Dear Marta,

Your lateral pnp has a p emitter, a p collector and a p substrate, all facing one n-type base that contains the epitaxial layer and the buried layer. It is a three-junction device, and its saturation currents form a $3\times3$ matrix. I derive below that this matrix is symmetric whatever the shape and doping of the base. The familiar statement $\alpha_F I_{ES}=\alpha_R I_{CS}$ is one of its three off-diagonal equalities.

\paragraph{Premises.} Let $\Omega$ be the quasi-neutral n region, of any three-dimensional shape. Its boundary consists of the depletion edges $\Gamma_E$, $\Gamma_C$, $\Gamma_S$ of the emitter, collector and substrate junctions, the ohmic base contact $\Gamma_B$, and the oxide-covered surface $\Gamma_O$. The three edges and the contact lie at finite distances from one another. I assume the following.

\begin{enumerate}
\item The state is steady, the temperature $T$ is uniform, and there is no light and no magnetic field.
\item Injection is low: the electron density keeps its equilibrium value $n_0(\mathbf r)$, and the electron quasi-Fermi level $F$ is constant in $\Omega$.
\item Holes obey Boltzmann statistics and the Einstein relation $\mu kT=qD$.
\item Recombination is linear, with bulk lifetime $\tau(\mathbf r)$ and surface recombination velocity $s(\mathbf r)\ge0$.
\item Quasi-Fermi levels are flat across the depletion layers, no recombination occurs inside these layers, and their edges stay at fixed positions.
\item Each p region meets the base at one junction, has one ohmic contact, and is itself in low injection with linear recombination.
\end{enumerate}

The quantities $D$, $\tau$ and the equilibrium hole density $p_0$ may vary with position, and so may the band gap, which enters through $p_0$. They are positive, bounded, and bounded away from zero. The solutions are taken to be regular enough for the divergence theorem. Where a coefficient jumps, the theorem is applied on each side; the quasi-Fermi level and the normal current are continuous there, so the two interface terms cancel.

\paragraph{The equation for the excess.} Since $n=n_0$, the distance from $F$ to the conduction band is the equilibrium one at each point. The local gap is fixed, so the distance to the valence band is the equilibrium one too. With $F_p$ the hole quasi-Fermi level, Boltzmann statistics then give
\begin{equation}
p=p_0\,e^{(F-F_p)/kT}\equiv p_0(1+u),\qquad u=\frac{p}{p_0}-1 .
\label{u}
\end{equation}
Taking the logarithm and the gradient, with $F$ constant, yields $\nabla F_p=-kT\,\nabla u/(1+u)$. The hole current density is $\mathbf J=\mu p\nabla F_p$, with $F_p$ counted as an electron energy. The factor $1+u$ cancels:
\begin{equation}
\mathbf J=-\mu kT\,p_0\nabla u=-qDp_0\nabla u .
\label{J}
\end{equation}
Drift in the built-in field and the effect of a graded gap are both contained in $p_0(\mathbf r)$. The net recombination rate is $(p-p_0)/\tau=p_0u/\tau$, and steady continuity reads $\nabla\cdot\mathbf J=-q\,p_0u/\tau$. Therefore
\begin{equation}
\nabla\cdot(Dp_0\nabla u)=\frac{p_0}{\tau}\,u .
\label{pde}
\end{equation}

\paragraph{Boundary conditions.} Let $V_k$ be the voltage of p terminal $k$ relative to the base, positive in forward bias. Flat levels across the depletion layer put $F_p=F-qV_k$ on $\Gamma_k$, so that equation (\ref{u}) gives
\begin{equation}
u=U_k\equiv e^{qV_k/kT}-1\quad\mbox{on }\Gamma_k,\qquad k=E,C,S .
\label{bc}
\end{equation}
The ohmic contact holds $u=0$ on $\Gamma_B$. At the oxide, the hole flux leaving $\Omega$ equals $s(p-p_0)$. With the outward normal derivative $\partial_n$,
\begin{equation}
-Dp_0\,\partial_n u=s\,p_0u\quad\mbox{on }\Gamma_O .
\label{robin}
\end{equation}

\paragraph{Superposition.} Equation (\ref{pde}) and its boundary conditions are linear in $u$, though the $U_k$ are exponential in the voltages. Define $\varphi_k$ as the solution with $U_k=1$ and the other two drives zero. To see that it is unique, let $d$ be the difference of two such solutions. It vanishes on the three edges and on the contact. Multiplying its equation by $d$, integrating over $\Omega$ and using (\ref{robin}) gives
\begin{equation}
\int_\Omega\left(Dp_0|\nabla d|^2+\frac{p_0}{\tau}d^2\right)dV+\int_{\Gamma_O}s\,p_0d^2\,dA=0 .
\label{unique}
\end{equation}
No term is negative, so $d=0$. The general solution is therefore $u=\sum_kU_k\varphi_k$.

The hole current entering the base through junction $j$ is the integral of $-\mathbf J\cdot\mathbf n$ over $\Gamma_j$. By equation (\ref{J}) it equals $\sum_kG_{jk}U_k$, with
\begin{equation}
G_{jk}=q\int_{\Gamma_j}Dp_0\,\partial_n\varphi_k\,dA .
\label{G}
\end{equation}

\paragraph{Reciprocity.} The product rule and equation (\ref{pde}) for $\varphi_k$ give
\begin{equation}
\nabla\cdot(\varphi_jDp_0\nabla\varphi_k)=Dp_0\nabla\varphi_j\cdot\nabla\varphi_k+\frac{p_0}{\tau}\varphi_j\varphi_k .
\label{prod}
\end{equation}
Integrate this over $\Omega$. The left side becomes the surface integral of $\varphi_jDp_0\partial_n\varphi_k$, which I take piece by piece. On $\Gamma_j$ the factor $\varphi_j$ is 1, and the piece is $G_{jk}/q$. On the other two edges and on the contact $\varphi_j=0$. On the oxide, condition (\ref{robin}) turns the integrand into $-s\,p_0\varphi_j\varphi_k$. Moving that last piece to the right gives
\begin{equation}
G_{jk}=q\int_\Omega\left(Dp_0\nabla\varphi_j\cdot\nabla\varphi_k+\frac{p_0}{\tau}\varphi_j\varphi_k\right)dV+q\int_{\Gamma_O}s\,p_0\varphi_j\varphi_k\,dA .
\label{energy}
\end{equation}
Exchanging $j$ and $k$ leaves the right side unchanged. Hence
\begin{equation}
G_{jk}=G_{kj} .
\label{sym}
\end{equation}
No symmetry of the geometry entered, and no relation between the sizes or dopings of emitter and collector. The buried layer is a part of $\Omega$ where $p_0$ is different, and it needs no separate argument.

\paragraph{Signs and losses.} The off-diagonal elements are not positive. To show this, let $m=\min(\varphi_k,0)$, which vanishes on all edges and on the contact. Multiplying the equation for $\varphi_k$ by $m$ and integrating gives equation (\ref{unique}) with $m$ in place of $d$. Thus $m=0$ and $\varphi_k\ge0$. On $\Gamma_j$ with $j\ne k$, $\varphi_k$ has its smallest value, zero, so $\partial_n\varphi_k\le0$ there. I can therefore define transfer saturation currents
\begin{equation}
T_{jk}=-G_{jk}\ge0,\qquad T_{jk}=T_{kj}\qquad(j\ne k).
\label{T}
\end{equation}
The first index names the junction that collects, the second the junction that injects.

Integrating equation (\ref{pde}) itself for $\varphi_k$ gives the hole balance
\begin{equation}
G_{kk}-\sum_{j\ne k}T_{jk}=q\int_\Omega\frac{p_0}{\tau}\varphi_k\,dV+q\int_{\Gamma_O}s\,p_0\varphi_k\,dA-q\int_{\Gamma_B}Dp_0\,\partial_n\varphi_k\,dA .
\label{loss}
\end{equation}
The three terms on the right are recombination in the bulk, recombination at the oxide, and holes reaching the base contact. Since $\varphi_k$ is zero at the contact and nonnegative inside, the last term is not negative either. Holes injected at $k$ and not collected by another junction are lost in one of these three ways.

\paragraph{Terminal currents.} Your ammeters also read electrons injected from the base into the p regions. By premise 6, the electron excess in p region $k$ obeys an equation of the same form as (\ref{pde}), driven by $U_k$ alone. Its current is $B_kU_k$ with $B_k\ge0$, by the energy argument of equation (\ref{energy}) applied to electrons. With currents counted positive into the p terminals,
\begin{equation}
I_j=\sum_kM_{jk}U_k,\qquad M_{jk}=G_{jk}+B_j\delta_{jk} .
\label{M}
\end{equation}
Back injection changes the diagonal and leaves the transfer elements alone, so $M$ is symmetric.

Now drive the emitter with collector and substrate tied to the base, $V_C=V_S=0$. The emitter current is $M_{EE}U_E$, which defines $I_{ES}=M_{EE}$. The current leaving the collector terminal is $T_{CE}U_E$, which defines $\alpha_FI_{ES}=T_{CE}$. Driving the collector with $V_E=V_S=0$ defines $I_{CS}=M_{CC}$ and $\alpha_RI_{CS}=T_{EC}$ in the same way. Equation (\ref{T}) gives
\begin{equation}
\alpha_FI_{ES}=\alpha_RI_{CS} .
\label{em}
\end{equation}
The same holds for the pairs emitter--substrate and collector--substrate.

\paragraph{Floating substrate.} Suppose you leave the substrate terminal open. Then $I_S=0$, and equation (\ref{M}) gives $U_S=(T_{SE}U_E+T_{SC}U_C)/M_{SS}$. Here $M_{SS}>0$, because equation (\ref{energy}) with $j=k=S$ is a sum of nonnegative terms that vanishes for no nonzero $\varphi_S$. Inserting $U_S$ into the collector current gives the transfer element of the remaining two-junction device:
\begin{equation}
T^{\mathrm{fl}}_{CE}=T_{CE}+\frac{T_{CS}T_{SE}}{M_{SS}} .
\label{float}
\end{equation}
The reverse element is $T_{EC}+T_{ES}T_{SC}/M_{SS}$, which is equal by equation (\ref{T}). Reciprocity survives the open terminal, but the common value is raised by holes that the substrate collects and injects again. The substrate must therefore be connected in the same way in both measurements.

\paragraph{A model of your device.} For the illustration I take a silicon strip at 300 K. The emitter wall is at $x=0$ and the collector wall at $x=L$. Both walls span the full epitaxial height $h$, over a width $Z$. A buried layer of thickness $w$ runs beneath the spacing and beneath the emitter and collector floors, of lengths $\ell_E$ and $\ell_C$. The substrate edge is at its lower face. In the epitaxial layer $u$ depends on $x$ alone; in the buried layer holes move vertically and do not recombine; no holes reach the base contact. These are assumptions of the model, and all device parameters below are assumed values.

The donor density in the epitaxial layer falls exponentially from $N_0=$ 2 × 10¹⁶ cm$^{-3}$ at the emitter to $N_L=$ 5 × 10¹⁵ cm$^{-3}$ at the collector. In the buried layer it is $r=$ 200 times the value directly above, and the gap there is narrower by $\Delta=$ 50 meV. Beneath the floors both densities keep their values at the adjacent wall. The remaining parameters, among them the surface recombination velocity $s$, are assumed as follows:

\begin{center}
\begin{tabular}{ll}
$L$, $h$, $w$ & 4, 3, 2 $\mu$m\\
$Z$, $\ell_E$, $\ell_C$ & 50, 5, 10 $\mu$m\\
hole diffusivity, epitaxial layer, $D$ & 10 cm$^2$/s\\
hole diffusivity, buried layer, $D_b$ & 4 cm$^2$/s\\
$\tau$ in the epitaxial layer & 1000 ns\\
$s$ at the oxide above the spacing & 200 cm/s\\
$B_E$, $B_C$, $B_S$ & 1, 3, 40 aA
\end{tabular}
\end{center}

For the intrinsic density I use $n_i^2=N_cN_v\exp(-E_g/kT)$, with the compiled gap $E_g=$ 1.12 eV (Wing, 2021) and assumed band densities $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$. This gives $n_i=$ 9.58 × 10⁹ cm$^{-3}$. Electrons are taken to obey Boltzmann statistics, and the donors to be fully ionised. Then $p_0=Pe^{2ax}$ in the epitaxial layer, with $P=n_i^2/N_0$ and $a=\ln(N_0/N_L)/(2L)$.

Without recombination in the buried layer, the vertical flux is constant and $u$ is linear across it. Its hole density is $p_0e^{\Delta/kT}/r$, so the flux into the substrate is $v\,p_0(u-U_S)$ with
\begin{equation}
v=\frac{D_b}{w\,r}\,e^{\Delta/kT} .
\label{v}
\end{equation}
The hole balance of a slice of the strip, divided by $hDp_0$, becomes
\begin{equation}
u''+2au'=\kappa^2u-\sigma^2U_S,\qquad \kappa^2=\frac1{D\tau}+\frac{s+v}{hD},\qquad \sigma^2=\frac{v}{hD} .
\label{strip}
\end{equation}
Trying $e^{\lambda x}$ in the homogeneous equation gives $\lambda=-a\pm b$ with $b=\sqrt{a^2+\kappa^2}$. The emitter and collector profiles follow from their end values:
\begin{equation}
\varphi_E=\frac{e^{-ax}\sinh b(L-x)}{\sinh bL},\qquad \varphi_C=\frac{e^{a(L-x)}\sinh bx}{\sinh bL} .
\label{prof}
\end{equation}
For the substrate drive, the constant $\sigma^2/\kappa^2$ is a particular solution. Correcting it to vanish at both walls gives
\begin{equation}
\varphi_S=\frac{\sigma^2}{\kappa^2}\,(1-\varphi_E-\varphi_C) .
\label{profS}
\end{equation}

\paragraph{Forward and reverse.} As the strip is a reduced model, I compute each direction from its own profile. Let $K=qZhDP$. The emitter-driven collector current is $-Ke^{2aL}\varphi_E'(L)$ and the collector-driven emitter current is $K\varphi_C'(0)$. Differentiating (\ref{prof}), both equal
\begin{equation}
T_{CE}=T_{EC}=\frac{K\,b\,e^{aL}}{\sinh bL} .
\label{tce}
\end{equation}
For the substrate pair the two routes look different. With the emitter driven, I add the flux through the buried layer beneath the spacing and beneath the emitter floor:
\begin{equation}
T_{SE}=K\sigma^2\left(\int_0^Le^{2ax}\varphi_E\,dx+\ell_E\right) .
\label{tse}
\end{equation}
With the substrate driven, I need the slope of $\varphi_S$ at the emitter wall:
\begin{equation}
T_{ES}=K\varphi_S'(0)+K\sigma^2\ell_E=K\sigma^2\left[\frac1{\kappa^2}\left(a+b\coth bL-\frac{b\,e^{aL}}{\sinh bL}\right)+\ell_E\right] .
\label{tes}
\end{equation}
They agree, because integrating $(e^{2ax}\varphi_E')'=\kappa^2e^{2ax}\varphi_E$ from 0 to $L$ turns the integral in (\ref{tse}) into the first term of the bracket in (\ref{tes}). The collector--substrate pair follows in the same way from $\varphi_C$ and from the slope of $\varphi_S$ at $L$, with floor term $K\sigma^2\ell_Ce^{2aL}$. The diagonal elements are
\begin{equation}
I_{ES}=K(a+b\coth bL+\sigma^2\ell_E)+B_E,
\label{ies}
\end{equation}
\begin{equation}
I_{CS}=Ke^{2aL}(b\coth bL-a+\sigma^2\ell_C)+B_C,
\label{ics}
\end{equation}
\begin{equation}
M_{SS}=K\sigma^2\left[\int_0^Le^{2ax}(1-\varphi_S)\,dx+\ell_E+\ell_Ce^{2aL}\right]+B_S .
\label{mss}
\end{equation}

\paragraph{Numbers.} The model gives these saturation currents in aA, each transfer element computed from the profile of the junction that is driven:

\begin{center}
\begin{tabular}{lccc}
 & $E$ driven & $C$ driven & $S$ driven\\
current into $E$ & 53.8 & $-$50.5 & $-$1.89\\
current into $C$ & $-$50.5 & 66.4 & $-$11.8\\
current into $S$ & $-$1.89 & $-$11.8 & 53.6
\end{tabular}
\end{center}

The current gains are $\alpha_F=$ 0.938 and $\alpha_R=$ 0.761. The reverse gain is the smaller one, and $I_{CS}$ exceeds $I_{ES}$ by the factor that restores the product:
\begin{equation}
\alpha_FI_{ES}=\alpha_RI_{CS}=50.5\ \mathrm{aA} .
\label{final}
\end{equation}
With the substrate open, equation (\ref{float}) raises this common value from 50.47 to 50.88 aA.

How do the two junction saturation currents and their common transfer current change when the emitter and collector are moved apart? The plot shows them against the spacing $L$, with the substrate tied to the base, the donor densities at the two walls held at 2 × 10¹⁶ and 5 × 10¹⁵ cm$^{-3}$, and the other parameters as assumed above. $I_{CS}$ and $I_{ES}$ separate as $L$ grows, and the single curve for both products falls further below each of them, so both gains decrease while reciprocity holds at every spacing.

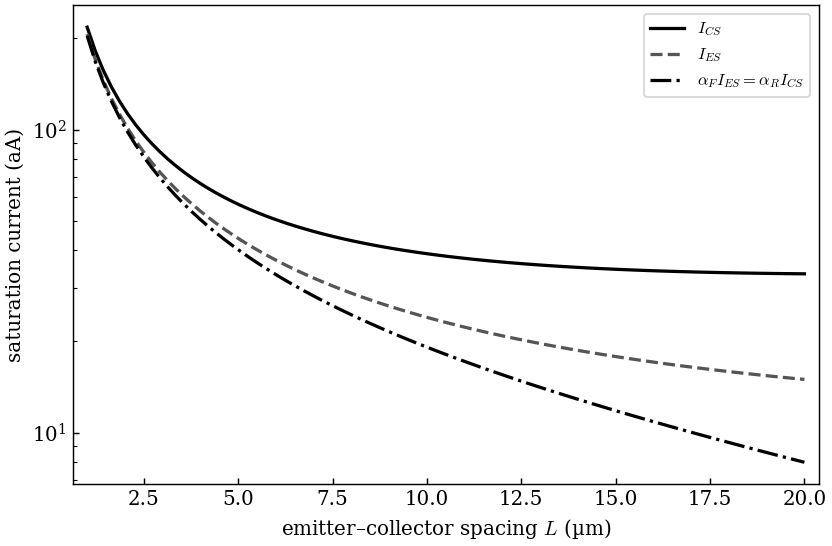

On the bench, apply 0.5 V to the emitter junction with the other two shorted to the base, and read the collector current. Then apply the same voltage to the collector junction and read the emitter current. For this model each reading has magnitude 12.7 nA. At that voltage the hole density stays below a hundredth of the donor density throughout the base, as low injection requires.

Yours,

Henrik